\section*{Diffraction of Thue--Morse and Rudin--Shapiro chains: solution key}

\textbf{Question.} Layers with weights $s_m=\pm1$ sit at the integer positions $m=0,\dots,N-1$, with $N=2^n$. Determine the type of the diffraction of the Thue--Morse chain, its nearest-neighbour correlation and its growth law at $k=1/3$. Show that the Rudin--Shapiro chain has the same diffraction as coin tossing, although its entropy is zero. Evaluate the $k=1/3$ reflection of a GaAs/AlAs model superlattice of $2^{10}$ layers.

\textbf{Conventions.} Scattering is kinematic. The wave number $k$ is measured in units of the inverse layer spacing. Amplitude, intensity per site and correlation are
\begin{equation}
F_n(k)=\sum_{m=0}^{N-1}s_m e^{-2\pi i km},\qquad I_n=\frac{|F_n|^2}{N},\qquad
\eta_n(m)=\frac1N\sum_{i=0}^{N-1-m}s_is_{i+m}=\int_0^1 I_n(k)\,e^{2\pi i km}\,dk
\end{equation}
for $m\ge0$, with $\eta_n(-m)=\eta_n(m)$. Infinite chains are reached through $N=2^n\to\infty$. The diffraction measure $\mu$, taken over one period of $k$, is the weak limit of $I_n(k)\,dk$. Its point masses are the Bragg part.

\subsection*{(a) Riesz product (3 marks)}

The Thue--Morse weight is $t_m=(-1)^{b(m)}$, where $b(m)$ is the number of ones in the binary form of $m$. Adding $2^n$ to an $m<2^n$ adds one digit 1, so $t_{m+2^n}=-t_m$. The second half of a chain of $2^{n+1}$ sites is therefore the negative of the first half:
\begin{equation}
F_{n+1}(k)=\bigl(1-e^{-2\pi i2^nk}\bigr)F_n(k),\qquad F_0=1 .
\end{equation}
Since $|1-e^{-i\varphi}|^2=2(1-\cos\varphi)$, the $n$ factors 2 cancel $N=2^n$, and
\begin{equation}
I_n(k)=\prod_{j=0}^{n-1}\bigl[1-\cos(2^{j+1}\pi k)\bigr]. \label{riesz}
\end{equation}

\subsection*{(b) Correlations and existence of the limit (3 marks)}

Splitting off the factor $j=0$ gives $I_{n+1}(k)=(1-\cos2\pi k)\,I_n(2k)$. The function $I_n(2k)$ has Fourier coefficients at even orders only, so comparison of coefficients yields
\begin{equation}
\eta_{n+1}(2m)=\eta_n(m),\qquad \eta_{n+1}(2m+1)=-\tfrac12\bigl[\eta_n(m)+\eta_n(m+1)\bigr]. \label{rec}
\end{equation}
With $\eta_n(0)=1$ and $\eta_0(1)=0$, the case $m=0$ of the second relation is solved by
\begin{equation}
\eta_n(1)=-\tfrac13\bigl[1-(-\tfrac12)^n\bigr]\;\longrightarrow\;\eta(1)=-\tfrac13 .
\end{equation}
For every order above 1 the right-hand sides of \eqref{rec} contain lower orders only, so by induction all $\eta_n(m)$ converge. The densities $I_n$ are non-negative with integral 1, and trigonometric polynomials are dense in the continuous periodic functions. Hence $I_n\,dk$ converges weakly to a probability measure $\mu$.

\subsection*{(c) No Bragg part (4 marks)}

Put $\sigma_j=|\sin(2^j\pi k)|$, so that $I_n=2^n\prod_j\sigma_j^2$. With $u=\sin^2x$, the square of $\sin^2x\,|\sin2x|$ is $4u^3(1-u)$. Its maximum on $[0,1]$ lies at $u=3/4$ and equals $27/64$, so $\sigma_j^2\sigma_{j+1}\le(\sqrt3/2)^3$. Regrouping the cube of the product gives
\begin{equation}
\prod_{j=0}^{n-1}\sigma_j^3=\sigma_0\Bigl[\prod_{j=0}^{n-2}\sigma_j^2\sigma_{j+1}\Bigr]\sigma_{n-1}^2\le\Bigl(\frac{\sqrt3}{2}\Bigr)^{3(n-1)}
\quad\Rightarrow\quad I_n(k)\le2^n\Bigl(\frac34\Bigr)^{n-1}. \label{bound}
\end{equation}
From \eqref{riesz}, $I_{n+r}(k)=I_n(k)\,I_r(2^nk)$. Over an interval $J$ of length $2^{-n}$ the argument $2^nk$ covers one period, and therefore
\begin{equation}
\int_JI_{n+r}\,dk\le2^n\Bigl(\frac34\Bigr)^{n-1}2^{-n}\int_0^1I_r\,dk=\Bigl(\frac34\Bigr)^{n-1}.
\end{equation}
The limit $r\to\infty$ transfers this bound to $\mu$ on open intervals. Each single point lies in such an interval for every $n$, so its mass is zero.

\subsection*{(d) No absolutely continuous part (4 marks)}

Let $g$ be continuous with period 1. Substituting $2k\to k$ in $\int g\,I_{n+1}\,dk$ and letting $n\to\infty$ gives
\begin{equation}
\int g\,d\mu=\int\frac12\sum_{s=0,1}\bigl(1-\cos2\pi y_s\bigr)g(y_s)\,d\mu(k),\qquad y_s=\frac{k+s}{2}.
\end{equation}
This reads $\mu=\mathcal L\mu$ with a linear map $\mathcal L$ of measures. A density $\rho(k)$ is mapped to the density $(1-\cos2\pi k)\rho(2k)$. A measure carried by a null set $E$ is mapped to one carried by $\{k:2k\bmod1\in E\}$, which is again a null set. Since the Lebesgue decomposition is unique, the absolutely continuous part obeys $\mu_{ac}=\mathcal L\mu_{ac}$ by itself. Its Fourier coefficients $c(m)$ then satisfy the limiting form of \eqref{rec}:
\begin{equation}
c(2m)=c(m),\qquad c(2m+1)=-\tfrac12[c(m)+c(m+1)].
\end{equation}
By the Riemann--Lebesgue lemma $c(m)=c(2^rm)\to0$ as $r\to\infty$ for $m\ne0$, so $c(m)=0$ there. The second relation at $m=0$ gives $c(0)=-3c(1)=0$. Thus $\mu_{ac}=0$, and with (c) the measure $\mu$ is purely singular continuous.

\subsection*{(e) Growth at $k=1/3$ (2 marks)}

Modulo 1, $2^j/3$ is $1/3$ or $2/3$, so every cosine in \eqref{riesz} equals $-1/2$:
\begin{equation}
I_n(1/3)=(3/2)^n,\qquad |F_n(1/3)|^2=3^n=N^{\log_23}.
\end{equation}
The exponent is 1.58. By \eqref{bound}, $|F_n(k)|^2\le\frac43\,3^n$ for all $k$, so no wave number has a larger growth exponent.

\subsection*{(f) Rudin--Shapiro chain (5 marks)}

With $z=e^{-2\pi ik}$ and $P_0=Q_0=1$, define
\begin{equation}
P_{n+1}=P_n+z^{2^n}Q_n,\qquad Q_{n+1}=P_n-z^{2^n}Q_n . \label{rs}
\end{equation}
The coefficients of $P_n$ are the first $2^n$ weights $r_m=\pm1$ of the chain. Adding the squared moduli cancels the cross terms, so $|P_n|^2+|Q_n|^2=2^{n+1}$ and the intensity per site is at most 2. For $N=2^n$,
\begin{equation}
\frac{|P_{n+1}|^2}{2N}=1+\frac1{2N}\bigl(z^NP_n^*Q_n+\text{c.c.}\bigr).
\end{equation}
The product $z^NP_n^*Q_n$ contains the powers $z^1,\dots,z^{2N-1}$. For $1\le m\le N$ its coefficient at $z^m$ is a sum of $m$ signs, because two blocks of length $N$ displaced by $N-m$ overlap in $m$ sites. Hence
\begin{equation}
|\eta_{n+1}(m)|\le\frac{m}{2^{n+1}}\;\longrightarrow\;0\quad(m\ge1),\qquad \eta(0)=1 .
\end{equation}
These are the Fourier coefficients of the constant density 1. The diffraction measure is flat and absolutely continuous.

The wave number $k$ runs over half a period in the plot of the intensity per site, with both chains held at $N=2^4$ sites; the other half is the mirror image. The Thue--Morse intensity has its highest peak close to $k=1/3$, whereas the Rudin--Shapiro intensity nowhere exceeds its bound 2.

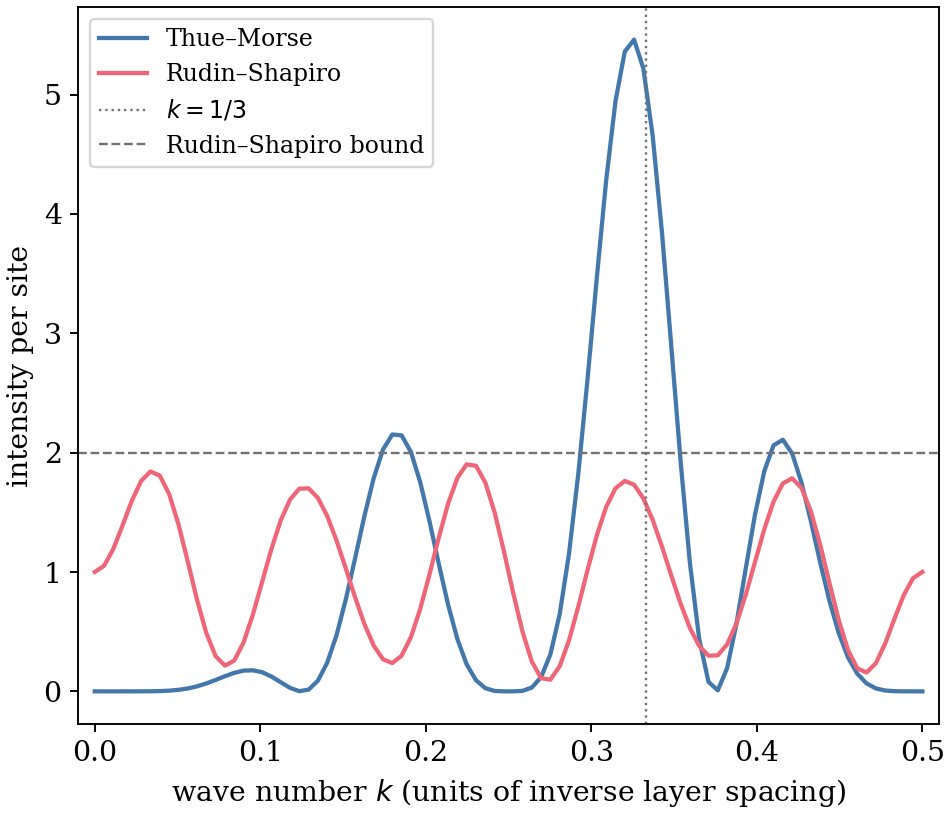

For independent fair signs $\xi_i$ and fixed $m\ge1$, the products $\xi_i\xi_{i+m}$ are again independent fair signs. By the strong law of large numbers their mean tends to 0 with probability 1. The correlations coincide with those of the Rudin--Shapiro chain, so the two chains are homometric.

The entropy per site is $h=\lim_{L\to\infty}L^{-1}\ln W(L)$, where $W(L)$ counts the distinct words of length $L$ in the chain. By \eqref{rs} the Rudin--Shapiro chain is a succession of blocks of length $2^n$, each being one of the four words $\pm P_n,\pm Q_n$. Choose $n$ with $2^{n-1}<L\le2^n$. A word of length $L$ then lies within two successive blocks and is fixed by the block pair and its starting site, so $W(L)\le16\cdot2^n<32L$ and $h=0$. In coin tossing all $2^L$ words occur with probability 1, so $h=\ln2$.

\subsection*{(g) GaAs/AlAs model superlattice (4 marks)}

GaAs layers carry $t_m=+1$ and AlAs layers $t_m=-1$. Both have the assumed thickness $d=3$~nm, and their real scattering amplitudes have the assumed values $a_+=1.0$ and $a_-=0.7$ in a common arbitrary unit. Refraction and absorption are left out. The layer amplitude is $\bar a+\delta\,t_m$ with
\begin{equation}
\bar a=\frac{a_++a_-}2=0.850,\qquad \delta=\frac{a_+-a_-}2=0.150.
\end{equation}
The mean of $t_m$ over $2^n$ sites is zero for $n\ge1$, so the layer correlations tend to $\bar a^2+\delta^2\eta(m)$. The term $\bar a^2$ gives Bragg peaks at integer $k$, and $\delta^2\mu$ is the singular continuous part.

For a scattering vector along the growth axis, $2\sin\theta/\lambda=k/d$. At $k=1/3$ and $\lambda=0.15$~nm,
\begin{equation}
2\theta=2\arcsin\frac{\lambda}{6d}=0.955^\circ .
\end{equation}
Put $\zeta=e^{-2\pi i/3}$. Since $2^{10}$ leaves remainder 1 on division by 3, the constant part contributes $\sum_m\zeta^m=1$. The factors of $F_{10}$ pair up as $(1-\zeta)(1-\zeta^*)=3$, so $F_{10}=3^5=243$. The total amplitude is
\begin{equation}
S_{TM}=\bar a+3^5\delta=37.3.
\end{equation}

For comparison, arrange $2^{10}$ layers of the same two kinds in Rudin--Shapiro order. Two successive steps of \eqref{rs} multiply the column $(P,Q)$ by
\begin{equation}
B=\begin{pmatrix}1&\zeta^*\\1&-\zeta^*\end{pmatrix}\begin{pmatrix}1&\zeta\\1&-\zeta\end{pmatrix}
=\begin{pmatrix}1+\zeta^*&\zeta-1\\1-\zeta^*&1+\zeta\end{pmatrix}.
\end{equation}
Its trace is 1 and its determinant 4, so $B^2=B-4$ and, by repeated use, $B^5=5B+28$. The first row of $B$ sums to $\zeta+\zeta^*=-1$, hence $P_{10}=28-5=23$ and
\begin{equation}
S_{RS}=\bar a+P_{10}\,\delta=4.30,\qquad \frac{|S_{TM}|^2}{|S_{RS}|^2}=75.2.
\end{equation}

\textbf{Result.} In this model the Thue--Morse order makes the $k=1/3$ reflection 75.2 times as intense as the Rudin--Shapiro order of the same two kinds of layer.